# Ca I $3d4s$: how does singlet–triplet mixing respond when I change one thing at a time?

## Question

I am modelling the $3d4s$ configuration of Ca I as two electrons outside closed shells, with no other configuration mixed in. Its levels are ${}^3D_1$, ${}^3D_2$, ${}^3D_3$ and ${}^1D_2$. With angular momenta in units of $\hbar$ and energies given as wavenumbers, my Hamiltonian is

$$H=\Delta\,P_0+\zeta\,\mathbf l\cdot\mathbf s. \tag{1}$$

Here $P_0$ projects onto total spin $S=0$, $\Delta$ is twice the exchange integral, and $\mathbf l$ and $\mathbf s$ belong to the $3d$ electron. I use the assumed round values $\Delta$ = 1500 cm⁻¹ and $\zeta$ = 10 cm⁻¹, so all numbers are those of the model.

The first term is diagonal in $LS$ coupling and the second in $jj$ coupling. The two bases are connected by a 9j symbol, which I evaluate as a single sum over three 6j symbols:

$$\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}=\sum_x(-1)^{2x}(2x+1)\begin{Bmatrix}j_1&j_4&j_7\\ j_8&j_9&x\end{Bmatrix}\begin{Bmatrix}j_2&j_5&j_8\\ j_4&x&j_6\end{Bmatrix}\begin{Bmatrix}j_3&j_6&j_9\\ x&j_1&j_2\end{Bmatrix}. \tag{2}$$

I want to follow two quantities. One is the singlet weight $w$ in the lower $J=2$ level. The other is the ratio of the triplet intervals, $R=(E_3-E_2)/(E_2-E_1)$, where $E_2$ is the energy of that same level. In which direction, and by how much, do they move if I

1. couple spin before orbit instead of orbit before spin,
2. double $\zeta$,
3. halve $\Delta$, or take it to zero,
4. reverse the sign of $\zeta$,
5. replace the $d$ electron by a $p$ or an $f$ electron at the same $\Delta$ and $\zeta$?

As a sixth change, what happens to the ${}^1D_2$–${}^3D_2$ mixing if I promote the $s$ electron, turning $3d4s$ into $3d4p$? I would like to predict each answer before working out the numbers.

## Answer

Equation (2) contains angular momenta and no energies. It fixes the matrix that connects the two bases, while $\Delta$ and $\zeta$ fix where the eigenstates lie between those bases. Changes 2 to 4 leave the matrix alone, change 1 alters its signs, and changes 5 and 6 alter the magnitudes of its elements.

### Conventions, and the meaning of $x$

I use Condon–Shortley phases and write $[a]=2a+1$. The 9j symbol is defined by the real overlap

$$\langle (j_1j_2)j_3,(j_4j_5)j_6;j_9\,|\,(j_1j_4)j_7,(j_2j_5)j_8;j_9\rangle=\sqrt{[j_3][j_6][j_7][j_8]}\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}. \tag{3}$$

Reversing the order of a coupled pair gives $|(ab)c\rangle=(-1)^{a+b-c}|(ba)c\rangle$, and three angular momenta are recoupled by

$$\langle (ab)e,c;J\,|\,a,(bc)f;J\rangle=(-1)^{a+b+c+J}\sqrt{[e][f]}\begin{Bmatrix}a&b&e\\ c&J&f\end{Bmatrix}. \tag{4}$$

A 6j symbol is unchanged when its columns are permuted, or when upper and lower entries are exchanged in two columns.

To get from the left state of (3) to the right one, detach $j_1$, rearrange the other three momenta at fixed resultant $x$, and attach $j_1$ to its new partner. By (4), the three steps contribute

$$(-1)^{j_1+j_2+j_6+j_9}\sqrt{[j_3][x]}\begin{Bmatrix}j_3&j_6&j_9\\ x&j_1&j_2\end{Bmatrix},$$

$$(-1)^{j_2+j_4+j_6+j_8}\sqrt{[j_6][j_8]}\begin{Bmatrix}j_2&j_5&j_8\\ j_4&x&j_6\end{Bmatrix},$$

$$(-1)^{j_1+j_4+j_8+j_9}\sqrt{[j_7][x]}\begin{Bmatrix}j_1&j_4&j_7\\ j_8&j_9&x\end{Bmatrix}.$$

The middle factor is $\langle j_2,(j_4j_5)j_6;x\,|\,j_4,(j_2j_5)j_8;x\rangle$, which takes the form (4) after the pairs $(j_2j_6)$ and $(j_2j_5)$ are reversed. The three exponents add up to $2(j_1+j_9)+2(j_2+j_6)+2(j_4+j_8)$. Each of these three terms has the parity of $2x$, so the total phase is $(-1)^{2x}$. Summing the product over $x$ and comparing with (3) gives your equation (2).

Thus $x$ is the resultant of all the momenta other than $j_1$. It runs in unit steps over the values common to the triangles $(j_1\,j_9\,x)$, $(j_4\,j_8\,x)$ and $(j_2\,j_6\,x)$, so you can count the terms before evaluating any of them.

### The starting point

Let $l,s,j$ belong to the first electron and $l',s',j'$ to the second. Because the two orbitals differ, antisymmetrising and normalising the states preserves their overlaps. The transformation between the bases is therefore

$$U=\sqrt{[L][S][j][j']}\begin{Bmatrix}l&l'&L\\ s&s'&S\\ j&j'&J\end{Bmatrix}. \tag{5}$$

I keep $l\ge1$ general and put $l'=0$, so that $L=l$ and $j'=\tfrac12$. The triangle $(j_2\,j_6\,x)$ becomes $(0\,S\,x)$, which leaves the single term $x=S$. Two standard 6j values are needed:

$$\begin{Bmatrix}a&b&c\\ b&a&0\end{Bmatrix}=\frac{(-1)^{a+b+c}}{\sqrt{[a][b]}},\qquad \begin{Bmatrix}a&b&c\\ b&a&1\end{Bmatrix}=(-1)^{a+b+c}\,\frac{c(c+1)-a(a+1)-b(b+1)}{2\sqrt{a(a+1)[a]\,b(b+1)[b]}}.$$

By the first of these, the second and third 6j symbols in (2) equal $(-1)^{S+1}/\sqrt{2[S]}$ and $(-1)^{l+S+J}/\sqrt{[l][S]}$. Equation (5) becomes

$$U_{Sj}=(-1)^{l+J+1}\sqrt{[S][j]}\begin{Bmatrix}l&\tfrac12&j\\ \tfrac12&J&S\end{Bmatrix}.$$

For $J=l$, with rows $S=0,1$ and columns $j=l-\tfrac12,\ l+\tfrac12$, this is

$$U=\frac1{\sqrt{2l+1}}\begin{pmatrix}-\sqrt l&\sqrt{l+1}\\ \sqrt{l+1}&\sqrt l\end{pmatrix}. \tag{6}$$

The spin–orbit energies of the two columns are $\varepsilon_-=-(l+1)\zeta/2$ and $\varepsilon_+=l\zeta/2$. For $J=l-1$ and $J=l+1$ each basis has a single state, a pure triplet, so $E_{l-1}=\varepsilon_-$ and $E_{l+1}=\varepsilon_+$. For $J=l$, forming $U\,\mathrm{diag}(\varepsilon_-,\varepsilon_+)\,U^{T}$ and adding the exchange term gives, in the order singlet, triplet,

$$H=\begin{pmatrix}\Delta&V\\ V&-\zeta/2\end{pmatrix},\qquad V=\frac{\zeta}{2}\sqrt{l(l+1)}. \tag{7}$$

Let $D=\Delta+\zeta/2$ be the gap between the diagonal elements, taken to be positive, and let $\Omega=\sqrt{D^2+l(l+1)\zeta^2}$. The lower eigenstate is $\cos\theta\,|{}^3L\rangle-\sin\theta\,|{}^1L\rangle$, with $|\theta|<\pi/4$ and energy $E_l=-\zeta/2-\delta$, where

$$\tan2\theta=\frac{2V}{D},\qquad w=\sin^2\theta=\frac12\left(1-\frac D\Omega\right),\qquad \delta=\frac{\Omega-D}{2}. \tag{8}$$

The shift $\delta$ is positive for either sign of $V$: the singlet pushes the middle triplet level down. Without this shift the interval ratio would have the Landé value $(l+1)/l$, which is $3/2$ for a $d$ electron. With it,

$$R=\frac{(l+1)\zeta/2+\delta}{l\zeta/2-\delta},\qquad \rho\equiv R-\frac{l+1}{l}=\frac{2l+1}{l}\,\frac{y}{1-y},\qquad y=\frac{2\delta}{l\zeta}=\frac{(l+1)\zeta}{\Omega+D}. \tag{9}$$

For the predictions I expand in $r=\zeta/\Delta$, with $|r|\ll1$. Using $w=\tfrac14\tan^22\theta+O(r^4)$ and $y=(l+1)r/[2+r+O(r^2)]$ gives

$$w=\frac{l(l+1)}{4}\,r^2\left[1-r+O(r^2)\right],\qquad \rho=\frac{(2l+1)(l+1)}{2l}\,r\left[1+\frac{l\,r}{2}+O(r^2)\right]. \tag{10}$$

For the calculations I use (8) and (9) without expansion. Your parameters give $r$ = 0.00667, $V$ = 12.2 cm⁻¹ and $\delta$ = 0.0997 cm⁻¹. The singlet amplitude is $-\sin\theta$ = −0.00814, its weight is $w$ = 6.62 × 10⁻⁵, and the interval ratio is $R$ = 1.525. In the predicted factors below, $r$ stands for this starting value.

### Change 1: spin before orbit

**Reasoning.** Reversing the coupling order multiplies each $LS$ state by $(-1)^{L+S-J}$ and each $jj$ state by $(-1)^{l+s-j}(-1)^{l'+s'-j'}$. For $3d4s$ with $J=2$, the triplet and the $j=\tfrac32$ state change sign, while the other two states do not. The elements $(S,j)=(0,\tfrac32)$ and $(1,\tfrac52)$ of $U$ should therefore reverse, and so should $V$. Since $w$ and $R$ contain $V$ through its square, they should stay as they are.

**Calculation.** The first two rows of the 9j symbol are exchanged, which gives

$$\begin{Bmatrix}\tfrac12&\tfrac12&S\\ 2&0&2\\ j&\tfrac12&2\end{Bmatrix}.$$

The zero now sits at $j_5$, which belongs to none of the three triangles containing $x$. All three read $(\tfrac12\,2\,x)$, so the sum has two terms, $x=\tfrac32$ and $x=\tfrac52$, both with $(-1)^{2x}=-1$.

| $S$ | $j$ | term $x=3/2$ | term $x=5/2$ | new 9j | original 9j |
|---|---|---|---|---|---|
| 0 | 3/2 | -0.0200 | 0.1200 | 0.1000 | -0.1000 |
| 0 | 5/2 | 0.0800 | 0.0200 | 0.1000 | 0.1000 |
| 1 | 3/2 | 0.0141 | 0.0566 | 0.0707 | 0.0707 |
| 1 | 5/2 | -0.0566 | 0.0094 | -0.0471 | 0.0471 |

The two-term sums reproduce the original magnitudes, with the two predicted reversals. The new matrix gives $V=-\sqrt6\,\zeta/2$ and the same diagonal elements as (7). The singlet amplitude becomes 0.00814, and the energies, $w$ and $R$ are unchanged. A sign quoted for this amplitude thus has to be accompanied by the coupling order.

### Change 2: double $\zeta$

**Reasoning.** The matrix $U$ stays fixed and $V$ doubles, so the weight $w$, a squared amplitude, should grow about fourfold. The diagonal triplet energy $-\zeta/2$ also moves away from the singlet, which should keep the growth a little less than fourfold. The shift $\delta$ grows about fourfold while the unperturbed intervals double, so $\rho$ should roughly double.

To first order in $r$, equation (10) predicts the factor $4(1-r)$ = 3.973 for $w$ and the factor $2(1+r)$ = 2.013 for $\rho$.

**Calculation.** With $\zeta$ = 20 cm⁻¹, equations (8) and (9) give $w$ = 2.63 × 10⁻⁴ and $R$ = 1.551. The factors are 3.971 for $w$ and 2.013 for $\rho$. The interval ratio responds at first order in $r$, whereas the singlet weight responds at second order.

### Change 3: reduce $\Delta$

**Reasoning.** The Hamiltonian is linear in its two parameters, so

$$H(\Delta/2,\ \zeta)=\tfrac12\,H(\Delta,\ 2\zeta).$$

An overall factor changes neither the eigenvectors nor ratios of intervals. Halving $\Delta$ must therefore give the same $w$ and $R$ as doubling $\zeta$. The energies distinguish the two changes: here $\delta$ should be half as large as in change 2, or about twice its starting value.

As $\Delta$ falls further at fixed $\zeta>0$, the gap $D$ shrinks and $V$ stays constant, so $w$ rises monotonically. At $\Delta=0$ the Hamiltonian is diagonal in $jj$ coupling, and the lower $J=2$ state is the one with $j=\tfrac32$. Its singlet weight can be read from (6):

$$w_{\max}=U_{0,\,l-1/2}^{\,2}=\frac{l}{2l+1}=\frac25 .$$

This ceiling is set by the 9j symbol and does not depend on the size of $\zeta$. In the same limit $E_2$ meets $E_1$, because both levels have $j=\tfrac32$, and $R$ diverges.

**Calculation.** At $\Delta$ = 750 cm⁻¹ the shift is $\delta$ = 0.199 cm⁻¹, which is 1.99 times the starting value. Two further assumed values of $\Delta$ show the approach to the ceiling.

| $\Delta$ (cm⁻¹) | $w$ | $R$ |
|---|---|---|
| 1500 | 6.62 × 10⁻⁵ | 1.525 |
| 750 | 2.63 × 10⁻⁴ | 1.551 |
| 100 | 0.0131 | 1.910 |
| 10 | 0.239 | 6.965 |

At $\Delta=0$ one has $D=\zeta/2$ and $\Omega=(2l+1)\zeta/2$, so (8) gives $w=l/(2l+1)$, in agreement with the value read from $U$.

How far can $\Delta$ fall before the $r^2$ growth in (10) gives way to this ceiling? The plot shows $w$ from (8) against $\Delta$ at fixed $\zeta$ = 10 cm⁻¹, for the $d$ electron and, for comparison, a $p$ and an $f$ electron. For $\Delta\gg\zeta$ the three curves are parallel, with $w\propto l(l+1)/\Delta^2$, but they bend once $\Delta$ is down to a few times $\zeta$ and then level off at their $jj$-coupling values $l/(2l+1)$.

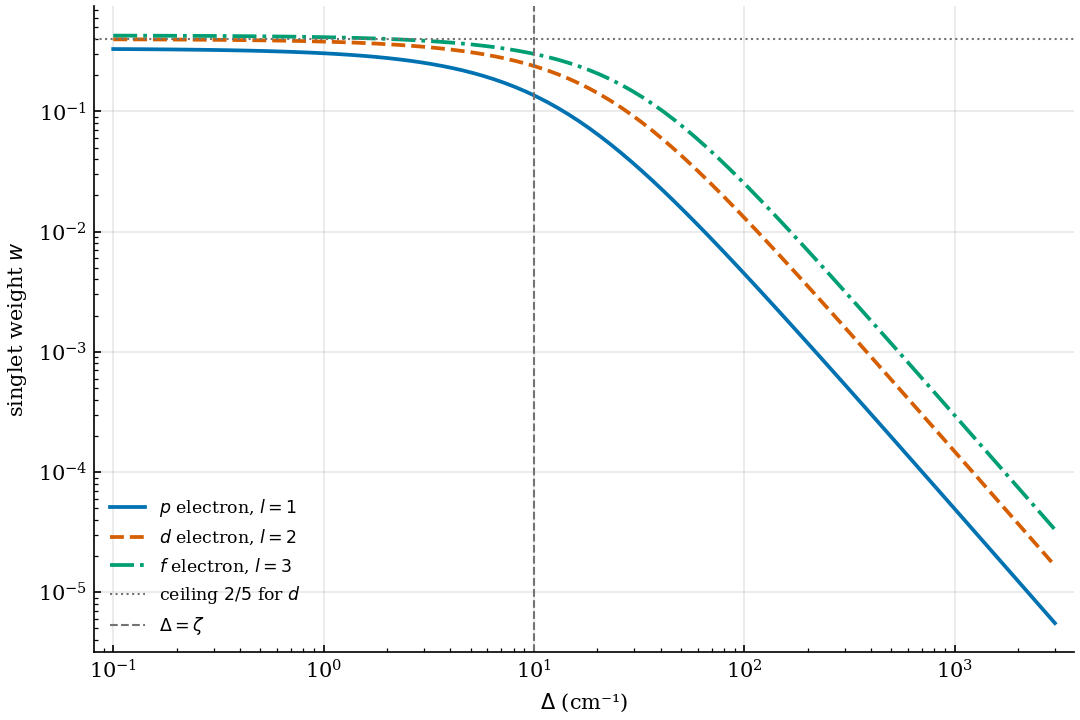

### Change 4: reverse $\zeta$

**Reasoning.** As in change 1, $V$ changes sign. This time the diagonal spin–orbit energies reverse as well, so the triplet is inverted, with $J=3$ lowest. The diagonal energy of ${}^3D_2$ moves toward the singlet, and $D$ falls from $\Delta+|\zeta|/2$ to $\Delta-|\zeta|/2$. The weight $w$ should rise slightly.

The singlet still pushes the $J=2$ level down, which now means toward $J=3$ and away from $J=1$. The ratio $R$ should therefore drop below $3/2$. Equation (10) predicts the factor $1+2r$ = 1.013 for $w$ and the factor $-(1-2r)$ = −0.9867 for $\rho$.

**Calculation.** With $\zeta$ = −10 cm⁻¹, one finds $w$ = 6.71 × 10⁻⁵ and $R$ = 1.475. The factors are 1.013 and −0.9868. The sign of $\rho$ follows the sign of $\zeta/\Delta$, and it is independent of the phase convention that affects $V$.

### Change 5: a $p$ or $f$ electron in place of the $d$ electron

**Reasoning.** The mixed pair now has $J=l$, and $R$ refers to the levels $J=l+1,\ l,\ l-1$. The partner is still an $s$ electron, so the sum (2) keeps its single term. Since the rows of (6) are orthogonal, the coupling can be written as

$$V=U_{0,\,l+1/2}\,U_{1,\,l+1/2}\,(\varepsilon_+-\varepsilon_-)=\frac{\sqrt{l(l+1)}}{2l+1}\cdot\frac{(2l+1)\zeta}{2}.$$

The first factor comes from the 9j symbols and changes little: it is 0.471, 0.490 and 0.495 for $p$, $d$ and $f$. Most of the response comes from the second factor, the one-electron doublet splitting, which grows with $l$. The gap $D$ does not depend on $l$.

The weight should thus scale as $l(l+1)$, falling to about $1/3$ of its starting value for $p$ and about doubling for $f$. For $\rho$, equation (10) predicts the factor $\tfrac45(1-r/2)$ = 0.7973 for $p$ and the factor $\tfrac{56}{45}(1+r/2)$ = 1.249 for $f$.

**Calculation.** For $l=1$, equations (8) and (9) give the factors 0.3334 for $w$ and 0.7974 for $\rho$. For $l=3$ they give 2.000 and 1.249. The Landé value itself moves from $3/2$ to $2$ for $p$ and to $4/3$ for $f$, so that $R$ = 2.020 and $R$ = 1.365, respectively. Along the series $p,d,f$ the ratio $R$ falls, although its excess $\rho$ over the Landé value rises.

The predicted factors for $w$ and $\rho$ in changes 2, 4 and 5 agree with the calculated ones to better than one part in a thousand. The absolute values for the first five changes are:

| Case | $V$ (cm⁻¹) | $\delta$ (cm⁻¹) | $w$ | $\rho$ |
|---|---|---|---|---|
| starting point | 12.2 | 0.0997 | 6.62 × 10⁻⁵ | 0.0252 |
| spin before orbit | −12.2 | 0.0997 | 6.62 × 10⁻⁵ | 0.0252 |
| $\zeta$ doubled | 24.5 | 0.397 | 2.63 × 10⁻⁴ | 0.0507 |
| $\Delta$ halved | 12.2 | 0.199 | 2.63 × 10⁻⁴ | 0.0507 |
| $\zeta$ reversed | −12.2 | 0.100 | 6.71 × 10⁻⁵ | −0.0248 |
| $p$ for $d$ | 7.07 | 0.0332 | 2.21 × 10⁻⁵ | 0.0201 |
| $f$ for $d$ | 17.3 | 0.199 | 1.32 × 10⁻⁴ | 0.0314 |

### Change 6: from $3d4s$ to $3d4p$

The second electron now has $l'=1$ and a spin–orbit term $\zeta'\,\mathbf l'\cdot\mathbf s'$ of its own. The $J=2$ space contains ${}^1D_2$, ${}^3P_2$, ${}^3D_2$ and ${}^3F_2$. I keep $\zeta$ and the ${}^1D$–${}^3D$ separation $\Delta$ at their assumed values, and take all separations between the four terms to be large compared with $\zeta$ and $|\zeta'|$. First-order perturbation theory then gives the singlet amplitude in the ${}^3D_2$ level as $-V/\Delta$, where $V$ is the spin–orbit element between ${}^1D_2$ and ${}^3D_2$. To leading order, $w=V^2/\Delta^2$.

**Reasoning.** Split the interaction as

$$\zeta\,\mathbf l\cdot\mathbf s+\zeta'\,\mathbf l'\cdot\mathbf s'=\tfrac12(\zeta\mathbf l+\zeta'\mathbf l')\cdot(\mathbf s+\mathbf s')+\tfrac12(\zeta\mathbf l-\zeta'\mathbf l')\cdot(\mathbf s-\mathbf s').$$

The first part conserves $S$, so the singlet–triplet element comes from the second part, in which the two electrons enter with opposite signs. Between states of the same $L$, the projection theorem replaces $\mathbf l$ by $a\mathbf L$ and $\mathbf l'$ by $(1-a)\mathbf L$, where

$$a=\frac{L(L+1)+l(l+1)-l'(l'+1)}{2L(L+1)}.$$

For the $D$ terms, $a=1$ in $3d4s$ and $a=\tfrac56$ in $3d4p$. The remaining element of $\tfrac12\mathbf L\cdot(\mathbf s-\mathbf s')$ is the same in both configurations, and (7) shows that it equals $\sqrt6/2$. The prediction is

$$V=\frac{\sqrt6}{2}\left(\frac56\,\zeta-\frac16\,\zeta'\right). \tag{11}$$

At $\zeta'=0$ the coupling should already be smaller by one sixth, because the $d$ electron now carries five sixths of $\mathbf L$. A positive $\zeta'$ should reduce it further, cancel it at $\zeta'=5\zeta$, and reverse it beyond that point.

**Calculation.** In (5), put $l=2$, $l'=1$ and $L=J=2$. The triangles for $x$ are $(2\,2\,x)$, $(\tfrac12\,j'\,x)$ and $(1\,S\,x)$. The singlet has the single term $x=1$. The triplet has $x=0,1$ for $j'=\tfrac12$ and $x=1,2$ for $j'=\tfrac32$.

For example, for the triplet with $(j,j')=(\tfrac32,\tfrac12)$, the two terms of (2) are $-\tfrac1{30}$ and $+\tfrac1{60}$. The 9j symbol is their sum, $-\tfrac1{60}$, and the prefactor $\sqrt{120}$ turns it into $U=-1/\sqrt{30}$. The same procedure gives all eight elements:

| $(j,j')$ | $U$ for ${}^1D_2$ | $U$ for ${}^3D_2$ | spin–orbit energy |
|---|---|---|---|
| (3/2, 1/2) | 0.4472 | -0.1826 | $-\tfrac32\zeta-\zeta'$ |
| (3/2, 3/2) | -0.4472 | 0.7303 | $-\tfrac32\zeta+\tfrac12\zeta'$ |
| (5/2, 1/2) | 0.3651 | 0.5963 | $\zeta-\zeta'$ |
| (5/2, 3/2) | 0.6831 | 0.2789 | $\zeta+\tfrac12\zeta'$ |

To obtain $V$, multiply the two elements of $U$ and the energy in each row, and add the rows. The coefficient of $\zeta$ comes out as 1.021 and that of $\zeta'$ as −0.2041. These are the values $5\sqrt6/12$ and $-\sqrt6/12$ predicted by (11).

For $\zeta'=0$ and two assumed positive values of $\zeta'$, the response is:

| $\zeta'$ (cm⁻¹) | $V$ (cm⁻¹) | $V$ relative to $3d4s$ | leading-order $w$ relative to $3d4s$ |
|---|---|---|---|
| 0 | 10.2 | 0.833 | 0.694 |
| 20 | 6.12 | 0.500 | 0.250 |
| 80 | −6.12 | −0.500 | 0.250 |

The last two rows have the same leading-order weight and opposite amplitudes. Between them, at $\zeta'$ = 50 cm⁻¹, the first-order singlet amplitude in ${}^3D_2$ vanishes. Throughout $0\le\zeta'<5\zeta$, strengthening the spin–orbit interaction of the $p$ electron therefore lowers the leading-order singlet weight of that level.